\textbf{Student.} Suppose a chain of identical inverters in organic-oxide hybrid thin-film CMOS has an oxide NMOS and an organic PMOS in every stage. The PMOS must be $\mu$ times as wide as the NMOS to drive equally well. Why not set $W_p/W_n=\mu$ and be done?

\textbf{Lecturer.} That choice makes the two edges equally fast. We want the least mean of the rise and fall delays, which is a different condition. Write
\begin{equation}
\beta=\frac{W_p}{W_n},
\end{equation}
and take these premises.
\begin{enumerate}
\item The NMOS width $W_n$, the channel lengths and the supply $V_{DD}$ are fixed. Only $W_p$ varies, and it varies in all stages together.
\item A conducting transistor is a constant resistance inversely proportional to its width. The other transistor of the stage then carries no current.
\item Each output has settled at a supply rail before its input switches. The input acts as an ideal step at the moment the previous output crosses $V_{DD}/2$, and delay is counted from that moment to the stage's own crossing of $V_{DD}/2$.
\item All capacitances are constant and connect the output node to fixed potentials. Gate capacitance per unit width is the same for both transistor types, and so is drain capacitance per unit width. The wire capacitance $C_w\ge 0$ per stage does not depend on the widths.
\end{enumerate}

\textbf{Student.} Why should the mean matter, when a signal edge is either a rise or a fall?

\textbf{Lecturer.} Each inverter reverses the edge, so rises and falls alternate along the chain. Through $2N$ stages there are $N$ of each, whichever edge enters first. With output fall delay $t_f$ and output rise delay $t_r$, the total is
\begin{equation}
N t_f+N t_r=2N\,\bar t,\qquad \bar t=\frac{t_f+t_r}{2}.
\end{equation}
For fixed $N$, the least $\bar t$ therefore gives the least chain delay.

\textbf{Student.} Then I need both delays. What is the load?

\textbf{Lecturer.} An output drives the gates of the next stage, the drains of its own stage and the wire. Let $C_g$ and $C_d$ be the gate and drain capacitances of one NMOS, and put $C_n=C_g+C_d$. By premise 4 the PMOS contributes $\beta C_g$ and $\beta C_d$, so
\begin{equation}
C=C_n(1+\beta)+C_w=C_n(1+\beta+w),\qquad w=\frac{C_w}{C_n}.
\label{eq:load}
\end{equation}

\textbf{Student.} You have added a gate from one stage to a drain from another. Is that allowed?

\textbf{Lecturer.} Yes, because both hang on the same node and the stages are identical. The next stage has the same $W_n$ and the same $\beta$ as the driving stage.

Now the resistances. Let the NMOS have resistance $R_n$. By the definition of $\mu$, a PMOS of width $\mu W_n$ also has resistance $R_n$. Resistance scales inversely with width, so a PMOS of width $\beta W_n$ has
\begin{equation}
R_p=R_n\,\frac{\mu W_n}{\beta W_n}=\frac{\mu}{\beta}R_n.
\label{eq:rp}
\end{equation}

\textbf{Student.} And the delay is resistance times capacitance?

\textbf{Lecturer.} Up to a factor that we can derive. During a fall the NMOS discharges the node, so $C\,dV/dt=-V/R_n$. Separating variables and integrating from $V_{DD}$ down to $V_{DD}/2$ gives
\begin{equation}
t_f=R_nC\int_{V_{DD}/2}^{V_{DD}}\frac{dV}{V}=R_nC\ln 2.
\end{equation}
During a rise the PMOS charges the node, so $C\,dV/dt=(V_{DD}-V)/R_p$ and
\begin{equation}
t_r=R_pC\int_0^{V_{DD}/2}\frac{dV}{V_{DD}-V}=R_pC\ln 2.
\end{equation}
The factor $\ln 2$ is common to both edges. Inserting (\ref{eq:load}) and (\ref{eq:rp}), and writing $t_0=R_nC_n\ln 2$, we get
\begin{equation}
t_f=t_0(1+\beta+w),\qquad t_r=t_0\,\frac{\mu}{\beta}(1+\beta+w),
\label{eq:edges}
\end{equation}
\begin{equation}
\bar t=\frac{t_0}{2}\left(1+\frac{\mu}{\beta}\right)(1+\beta+w).
\label{eq:mean}
\end{equation}

\textbf{Student.} A wider PMOS shrinks the first bracket and enlarges the second. How do I see which one wins?

\textbf{Lecturer.} Multiply out:
\begin{equation}
\bar t=\frac{t_0}{2}\left[1+w+\mu+\beta+\frac{\mu(1+w)}{\beta}\right].
\label{eq:expanded}
\end{equation}
Two terms depend on $\beta$. The term $\beta$ is the NMOS discharging the PMOS capacitance. The term $\mu(1+w)/\beta$ is the PMOS charging the NMOS capacitance and the wire. When the PMOS charges PMOS capacitance, its width cancels, which leaves the constant $\mu$.

Differentiation gives
\begin{equation}
\frac{d\bar t}{d\beta}=\frac{t_0}{2}\left[1-\frac{\mu(1+w)}{\beta^2}\right],
\end{equation}
and this vanishes for positive $\beta$ at
\begin{equation}
\beta_*=\sqrt{\mu(1+w)}=\sqrt{\mu\left(1+\frac{C_w}{C_n}\right)}.
\label{eq:result}
\end{equation}

\textbf{Student.} A zero derivative could be a maximum, or a minimum that is merely local.

\textbf{Lecturer.} Complete the square instead. Since $\mu(1+w)=\beta_*^2$,
\begin{equation}
\beta+\frac{\beta_*^2}{\beta}=2\beta_*+\frac{(\beta-\beta_*)^2}{\beta}.
\end{equation}
The constants combine as $1+w+\mu+2\beta_*=(\sqrt{\mu}+\sqrt{1+w})^2$, so (\ref{eq:expanded}) becomes
\begin{equation}
\bar t=\frac{t_0}{2}\left[\left(\sqrt{\mu}+\sqrt{1+w}\right)^2+\frac{(\beta-\beta_*)^2}{\beta}\right].
\label{eq:square}
\end{equation}
The last term is positive for every positive $\beta\neq\beta_*$ and zero at $\beta_*$. The minimum is therefore global and unique. Without wire, $w=0$ and $\beta_*=\sqrt{\mu}$.

\textbf{Student.} So is my choice $\beta=\mu$ ever the best one?

\textbf{Lecturer.} Set $\mu=\sqrt{\mu(1+w)}$. This requires $w=\mu-1$, that is, $C_w=(\mu-1)C_n$. For $\mu\ge 1$ there is such a wire load, and with it the fastest chain also has equal edges. For any other load, (\ref{eq:square}) gives $\beta=\mu$ a larger mean delay.

\textbf{Student.} I still object to premise 1. What if my layout fixes the total width $W=W_n+W_p$ rather than $W_n$?

\textbf{Lecturer.} Then the answer changes. Let $r_n$ be the NMOS resistance times its width, and $c$ the combined gate and drain capacitance per unit width. Now $W_n=W/(1+\beta)$, so $R_n=r_n(1+\beta)/W$, while the load $C=cW+C_w$ no longer depends on $\beta$. Hence
\begin{equation}
\bar t=\frac{\ln 2}{2}\,\frac{r_nC}{W}\,(1+\beta)\left(1+\frac{\mu}{\beta}\right).
\end{equation}
The dependence on $\beta$ is that of (\ref{eq:mean}) with $w=0$, so the minimum lies at $\sqrt{\mu}$ for every $C_w$. The wire enters (\ref{eq:result}) because there a wider PMOS adds drive without taking width from the NMOS.

\textbf{Student.} Give me numbers for the hybrid inverter.

\textbf{Lecturer.} Take $\mu=10$ and a model stage with assumed values: $W_n=100~\mu\mathrm{m}$, $R_n=50~\mathrm{k}\Omega$, $C_g=0.7$~pF, $C_d=0.3$~pF and $C_w=2$~pF. Then $C_n=1$~pF, $w=2$ and $t_0=34.7$~ns. Equation (\ref{eq:result}) gives
\begin{equation}
\beta_*=\sqrt{10\,(1+2)}=5.48,\qquad W_p=\beta_*W_n=548~\mu\mathrm{m}.
\end{equation}
Equations (\ref{eq:edges}) and (\ref{eq:mean}) then give the delays for this ratio and for the two alternatives:

\begin{center}
\begin{tabular}{lcccc}
Choice & $\beta$ & $t_f$ (ns) & $t_r$ (ns) & $\bar t$ (ns)\\
\hline
Wire ignored, $\sqrt{\mu}$ & 3.16 & 214 & 675 & 444\\
Least mean, $\beta_*$ & 5.48 & 294 & 536 & 415\\
Equal drive, $\mu$ & 10 & 451 & 451 & 451\\
\end{tabular}
\end{center}

\textbf{Student.} At the optimum the rise is still slower than the fall.

\textbf{Lecturer.} By (\ref{eq:edges}) their ratio is $t_r/t_f=\mu/\beta_*=1.83$. Widening the PMOS until the edges match would speed up the rise, but it would slow the fall by more. In this model stage, equal drive raises the mean delay by 8.5\%, and ignoring the wire when choosing $\beta$ raises it by 7.1\%.

The mean delay is lowest to the left of the crossing at which rise and fall are equally fast. The curves show $t_f$, $t_r$ and $\bar t$ from (\ref{eq:edges}) and (\ref{eq:mean}) against $\beta$ for this model stage, with $\mu=10$, $w=2$ and $t_0=34.7$~ns held fixed. The vertical lines mark the least mean at $\beta_*$ and equal drive at $\beta=\mu$.

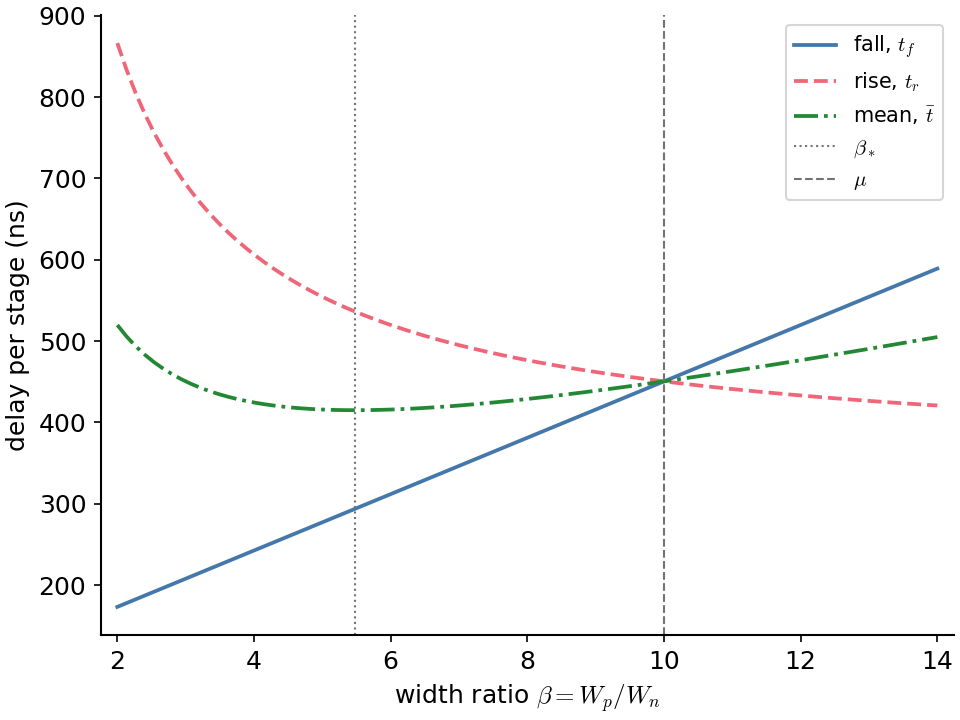

